Appendix A. The constant-potential ensemble and capacitance from charge fluctuations

A.1 Model and statement of the result

Two metal electrodes enclose an insulating medium, such as the oxide of a memory capacitor, at temperature T. Write β = 1/kT, with k the Boltzmann constant. The medium is classical and has Cartesian coordinates r. The electrodes consist of N fixed sites whose continuous charges form a column vector q. The potential energy is taken to be

U(r, q) = U₀(r) + ½ qᵀAq − qᵀb(r).   (A1)

The matrix A is symmetric, positive definite and independent of r, and −bᵢ is the electrostatic potential that the medium produces at site i. None of U₀, A and b depends on the applied voltage.

Let u be the vector with all entries 1, and d the vector with entries 1 on the first electrode and 0 on the second. The pair is neutral, uᵀq = 0, so the first electrode carries Q = dᵀq and the second −Q. An ideal source holds the first at a potential V above the second and does work V dQ when the charge changes by dQ. Brackets ⟨…⟩ denote equilibrium averages at fixed V and T, and δf = f − ⟨f⟩.

The result to be derived is that the differential capacitance is

C = d⟨Q⟩/dV = β⟨δQ²⟩ = C₀ + β⟨δQ*²⟩.   (A2)

Here C₀ is the capacitance of the empty cell, and Q*(r, V) is the value of Q at the neutral charge distribution q* that minimises U − VQ for given r. A Born–Oppenheimer simulation is one that sets q = q* in every configuration.

Both derivations use the algebra of this minimum. With a Lagrange multiplier μ for neutrality, the condition is

Aq* − b − Vd = μu.   (A3)

Solving for q* and fixing μ by uᵀq* = 0 gives

q* = S(b + Vd),   S = A⁻¹ − A⁻¹uuᵀA⁻¹/(uᵀA⁻¹u).   (A4)

The matrix S is symmetric, and multiplication shows that Su = 0 and SAS = S. The minimising charge is therefore

Q* = C₀V + X(r),   C₀ = dᵀSd,   X = dᵀSb.   (A5)

Without a medium b = 0 and Q* = C₀V, which identifies C₀. It is positive, because C₀ = (Sd)ᵀA(Sd) and Sd ≠ 0 for d not parallel to u. The term X is the charge induced by the medium, and at fixed voltage δQ* = δX. The minimum of U − VQ is

W(r, V) = U₀ − ½ (b + Vd)ᵀS(b + Vd) = W₀(r) − VX(r) − ½ C₀V²,   (A6)

where W₀ = U₀ − ½ bᵀSb.

A.2 First derivation: the partition function

Let the cell, the source and a large heat bath form an isolated system. In delivering the charge Q the source loses energy VQ with no change of entropy. The energy left to the bath is then a constant minus (U − VQ), so its number of states is proportional to exp[−β(U − VQ)]. This is the constant-potential weight. The momenta of the medium contribute a factor independent of V, which is dropped, and the partition function is

Z(V) = ∫dr ∫dq exp[−β(U − VQ)],   (A7)

with q running over the (N − 1)-dimensional space of neutral vectors.

Each derivative with respect to V brings down a factor βQ, so

∂ ln Z/∂V = β⟨Q⟩,   ∂² ln Z/∂V² = β²⟨δQ²⟩.   (A8)

Differentiating the first relation and comparing it with the second gives C = β⟨δQ²⟩, the first fluctuation formula in (A2).

To integrate out the charges, put q = q* + y with uᵀy = 0. Expansion of (A1) gives

U − VQ = W + yᵀ(Aq* − b − Vd) + ½ yᵀAy.

By (A3) the middle term equals μyᵀu, which is zero. Now write y = Bs, where the N − 1 columns of B are an orthonormal basis of the neutral vectors. The shift by q* and this change of basis have unit Jacobian, and the integral over s is Gaussian:

Z_G = ∫ds exp(−½ β sᵀBᵀABs) = √[(2πkT)ᴺ⁻¹/det(BᵀAB)].   (A9)

This factor depends on neither r nor V. Hence

Z = Z_G ∫dr exp[−βW(r, V)],   (A10)

and the distribution of r, after the charges have been integrated out, is proportional to exp(−βW). This is the canonical distribution on the Born–Oppenheimer energy surface, so any function of r has the same average in the two ensembles.

Inserting (A6) separates the voltage dependence:

ln Z = ln Z_G + ½ βC₀V² + ln ∫dr exp[−β(W₀ − VX)].

The first derivative of the last term is β⟨X⟩, and its second derivative is β²⟨δX²⟩. Comparison with (A8) yields

⟨Q⟩ = C₀V + ⟨X⟩ = ⟨Q*⟩,   β²⟨δQ²⟩ = βC₀ + β²⟨δX²⟩.

Dividing the second equation by β and using δX = δQ* completes (A2).

A.3 Second derivation: thermal noise and the response to a voltage step

This route starts from equations of motion. It computes the charge variance and the capacitance separately and then compares them.

Charge noise. Join the sites by a connected network of Ohmic resistors, with the source acting in the links between the electrodes. The conductance matrix G is symmetric, satisfies Gu = 0 and is positive definite on neutral vectors. The site potentials are Aq − b, so Kirchhoff's laws give

dq/dt = −G(Aq − b − Vd) + ξ(t).   (A11)

By Nyquist's theorem for classical resistors at temperature T, the noise currents have zero mean and covariance ⟨ξ(t)ξ(t′)ᵀ⟩ = 2kT G δ(t − t′), with δ(t − t′) the Dirac function. Since Gu = 0, both drift and noise preserve neutrality.

Hold r fixed. By (A3), the deviation y = q − q* obeys dy/dt = −GAy + ξ. Without noise, ½ yᵀAy changes at the rate −(Ay)ᵀG(Ay). This is negative unless Ay is parallel to u, in which case neutrality gives yᵀAy = 0 and so y = 0. Every neutral mode therefore decays. The stationary mean of y is zero, and its covariance M is the unique solution, within the neutral space, of

dM/dt = −GAM − MAG + 2kT G = 0.   (A12)

From (A4) and Gu = 0 it follows that GAS = G and, by transposition, SAG = G. Thus M = kT S. At fixed r the charge Q has mean Q* and variance dᵀMd = kT C₀.

Take the limit in which the network relaxes infinitely fast compared with the medium, so that these conditional moments hold at each instant. Then ⟨Q⟩ = ⟨Q*⟩, and the law of total variance gives

⟨δQ²⟩ = kT C₀ + ⟨δQ*²⟩.   (A13)

Motion of the medium. The force −∇U, with ∇ acting on r, is linear in q. Its average over the fast noise is therefore its value at q*. This equals −∇W, because U − VQ is stationary at q* under neutral changes of charge. Let the medium move by overdamped diffusion, with a constant diffusion coefficient D and mobility βD. Its probability density obeys the Smoluchowski equation

∂P/∂t = LP,   LP = D∇·(∇P + βP∇W),   (A14)

with no probability flux through the boundaries. The normalised density P_V ∝ exp(−βW) makes the flux vanish and is stationary. We assume that every initial density relaxes to it. For any smooth function f(r), substitution gives

L(P_V f) = D∇·(P_V ∇f).   (A15)

Voltage step. Start from P_V and raise the voltage by ΔV at t = 0. By (A6), ∇W changes by −ΔV∇X. Write P = P_V + ΔV p, and keep L at the initial voltage. To first order in ΔV,

∂p/∂t = Lp − βD∇·(P_V ∇X) = Lp − βL(P_V δX),

where the last step uses (A15). The solution with p = 0 at t = 0 is

p(t) = β[1 − exp(Lt)] P_V δX.   (A16)

According to (A5), the mean charge changes by C₀ΔV directly and by ΔV ∫dr Xp through the medium. Since p integrates to zero, X may be replaced by δX in this integral. The change ΔQ(t) of the mean charge is then

ΔQ(t)/ΔV = C₀ + β[K(0) − K(t)],   t > 0,   (A17)

where K(t) = ∫dr δX exp(Lt)(P_V δX) = ⟨δQ*(t) δQ*(0)⟩ is the equilibrium autocorrelation function.

At long times exp(Lt)(P_V δX) tends to P_V times the integral of P_V δX, which is zero. Hence K(t) → 0, and the final response is

C = C₀ + βK(0) = C₀ + β⟨δQ*²⟩.

By (A13) the right side equals β⟨δQ²⟩, which establishes both parts of (A2).

A.4 A model oxide capacitor

Take parallel plates of area a and gap h, with C₀ = ε₀a/h and ε₀ the vacuum permittivity. A model oxide between them holds n = ρah ions of charge ze, where ρ is their number density and e the elementary charge. Each is bound to a fixed compensating charge by a spring of stiffness κ and is displaced by xⱼ towards the second plate. Define the model by

U = ½ κ Σⱼ xⱼ² + (Q − X)²/(2C₀),   X = (ze/h) Σⱼ xⱼ.

This is (A1) with N = 2, q = (Q, −Q)ᵀ, b = (X, −X)ᵀ/(2C₀) and A equal to the unit matrix divided by 2C₀. Then W₀ = ½ κ Σⱼ xⱼ², so the displacements are independent, each with variance kT/κ. Equation (A2) gives

⟨δQ*²⟩ = n(ze/h)² kT/κ,   C = C₀[1 + ρz²e²/(ε₀κ)].   (A18)

The force balance κ⟨xⱼ⟩ = zeV/h, inserted in (A5), gives the same C.

Choose a = 10000 nm², h = 5 nm and T = 300 K, with the assumed model parameters ρ = 30 nm⁻³, z = 4 and κ = 100 N/m. The model then has C₀ = 1.77 × 10⁻¹⁷ F and C = 2.64 × 10⁻¹⁶ F. In units of e², the Born–Oppenheimer variance is 39.8, the charge noise kT C₀ is 2.86, and the total variance is 42.6. Using β⟨δQ*²⟩ alone would omit 6.7% of the capacitance.

How dense must the ions be for the Born–Oppenheimer variance alone to give nearly the whole capacitance? The plot shows C and its two terms against ρ, with a, h, z and κ held at the values above: C₀ is constant, while β⟨δQ*²⟩ grows in proportion to ρ and equals it at ρ = ε₀κ/(z²e²) = 2.16 nm⁻³. Below this density C₀ dominates, and only well above it, as for the model oxide marked at 30 nm⁻³, does β⟨δQ*²⟩ come close to C.

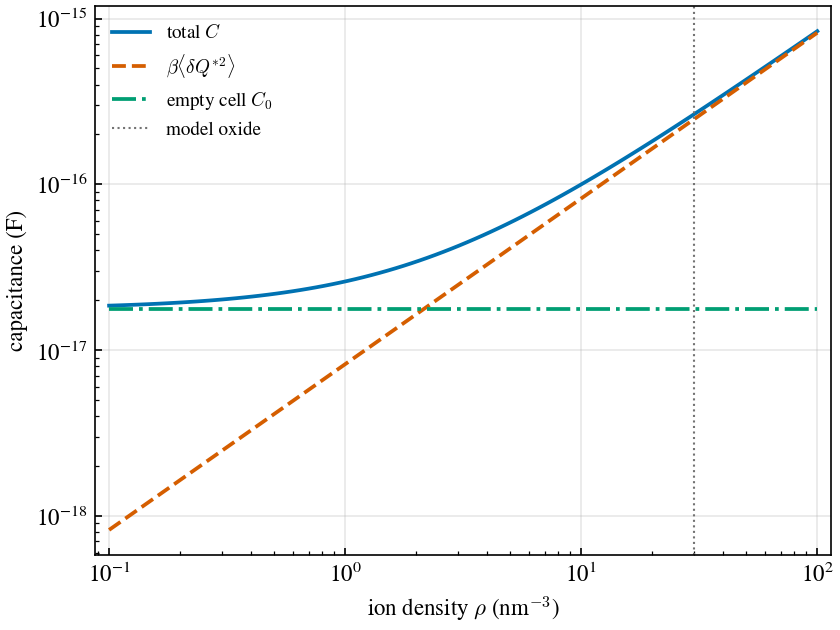

A.5 What each route assumes

Both routes assume a classical medium, continuous charges on fixed sites, a neutral electrode pair, an ideal voltage source and finite charge variances. Both use the quadratic energy (A1) with constant A. Since a variance cannot be negative, these premises imply C ≥ C₀ > 0.

The first route assumes equilibrium with the bath and the source, and convergence of Z and its first two voltage derivatives. It needs no equation of motion and no separation of time scales. Its first step, C = β⟨δQ²⟩, does not use (A1) and holds for any voltage-independent U for which these integrals converge. The quadratic form enters in the Gaussian integral, and the constancy of A allows Z_G to be taken outside the integral over r. If A depended on r, (A9) would add ½ kT ln det(BᵀAB) to the energy W that governs the distribution of the medium.

The second route does not postulate the joint weight in (A7). It assumes instead an Ohmic network with Nyquist noise, charge relaxation infinitely faster than the medium, and diffusion of the medium with mobility βD at the same temperature. It also assumes relaxation to a unique stationary state, and it works to first order in the voltage step. Neither G nor D remains in the static result. The noise ξ is needed for (A13) but not for (A17), so C = C₀ + β⟨δQ*²⟩ also holds for diffusive dynamics with q set equal to q* at every instant. In return for its dynamical premises, this route gives the time order of the two terms: the charge C₀ΔV appears at once, and the charge β⟨δQ*²⟩ΔV follows as the correlations of Q* decay.